Near 100°, the singlet and triplet surfaces of methylene almost cross, and the CASSCF gap depends strongly on the basis. The figure follows their spin–orbit mixing in a two-state model, with the coupling $V$ held at 5.7 meV, a bare-nucleus estimate of scale from the largest integral between active orbitals. Taken instead between the actual lowest singlet and triplet in 6-31G at 130°, the bare-nucleus element is about 2.8 meV, and mean-field screening halves it to about 1.4 meV. What would the figure look like with that last coupling throughout?

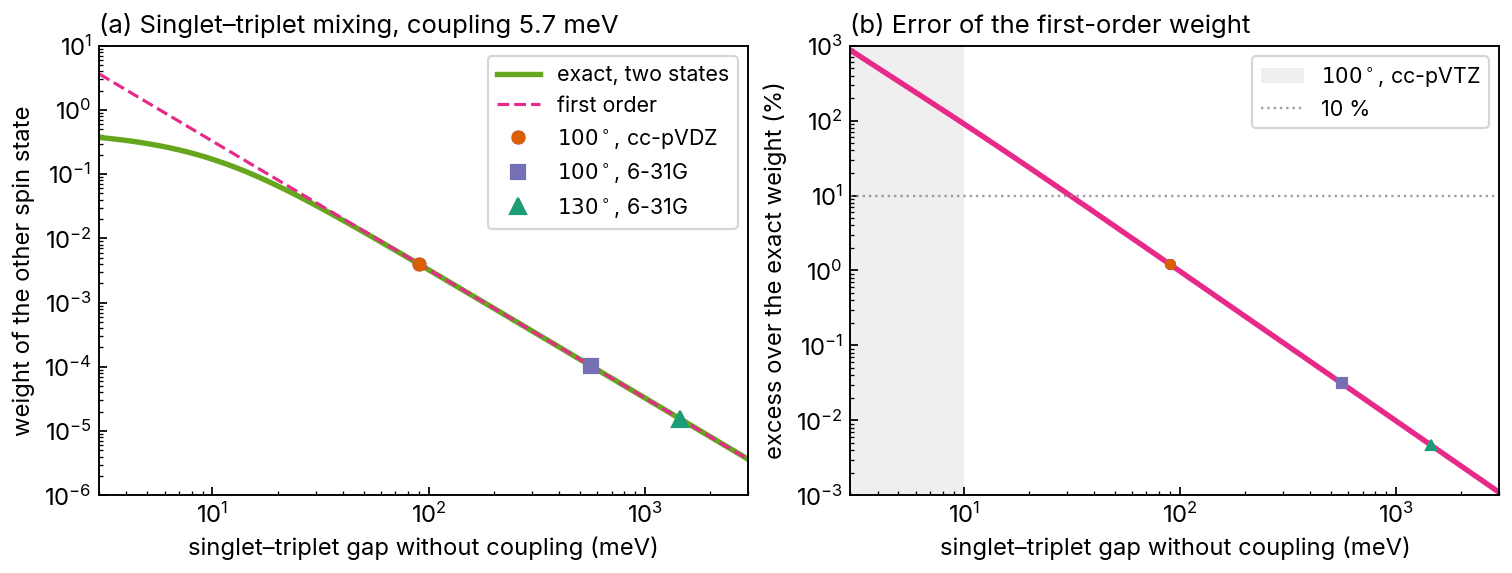

**Prediction for $V = 1.4$ meV.** Both weights depend only on $d/V$, where $d$ is the gap without coupling. On the logarithmic gap axis, a fourfold smaller $V$ therefore slides every curve left by $\log_{10}4 \approx 0.6$ decade, with no change of shape. The markers keep their gaps and drop onto the shifted curves. In the straight part of (a), where the slope is $-2$, this lowers each weight by a factor of about 16.

The consequence for the simple formula, $w_1 = (V/d)^2$, shows in (b). Find where the magenta curve meets the dotted line and divide that gap by four. The new crossing lies near 8 meV, inside the grey band. At present the curve stays above the 10 % line across the whole band; after the change, it passes below that line before reaching the band's right-hand edge. At 10 meV the excess should be about 6 %, whereas the drawn curve there is close to 100 %.

The two panels also give a quick error estimate. Expanding the exact weight for small mixing gives

$$w = w_1 - 3w_1^2 + \dots,\qquad \frac{w_1}{w}-1 \approx 3w_1 .$$

The first-order weight thus carries its own warning: its relative error is about three times the weight itself. The orange marker shows this, with a weight of 0.004 in (a) and an excess of 1.2 % in (b). With the smaller coupling, both should fall together by about 16, leaving an error below 0.1 %.

The range of use follows for either coupling:

| Accepted excess | Required gap | For $V = 1.4$ meV |
|---|---:|---:|
| 10 % | $d \gtrsim 5.5\,V$ | about 8 meV |
| 1 % | $d \gtrsim 17\,V$ | about 24 meV |

For the three marked gaps, first order would then be ample. For 100° in cc-pVTZ the decision stays open: the gap is known only to be below 10 meV, so it may lie on either side of the new 10 % crossing. The smaller coupling widens the safe range but doesn't remove the need for the two-state expression. As $d\to0$, the exact weight still tends to one half for any nonzero $V$, while $(V/d)^2$ diverges.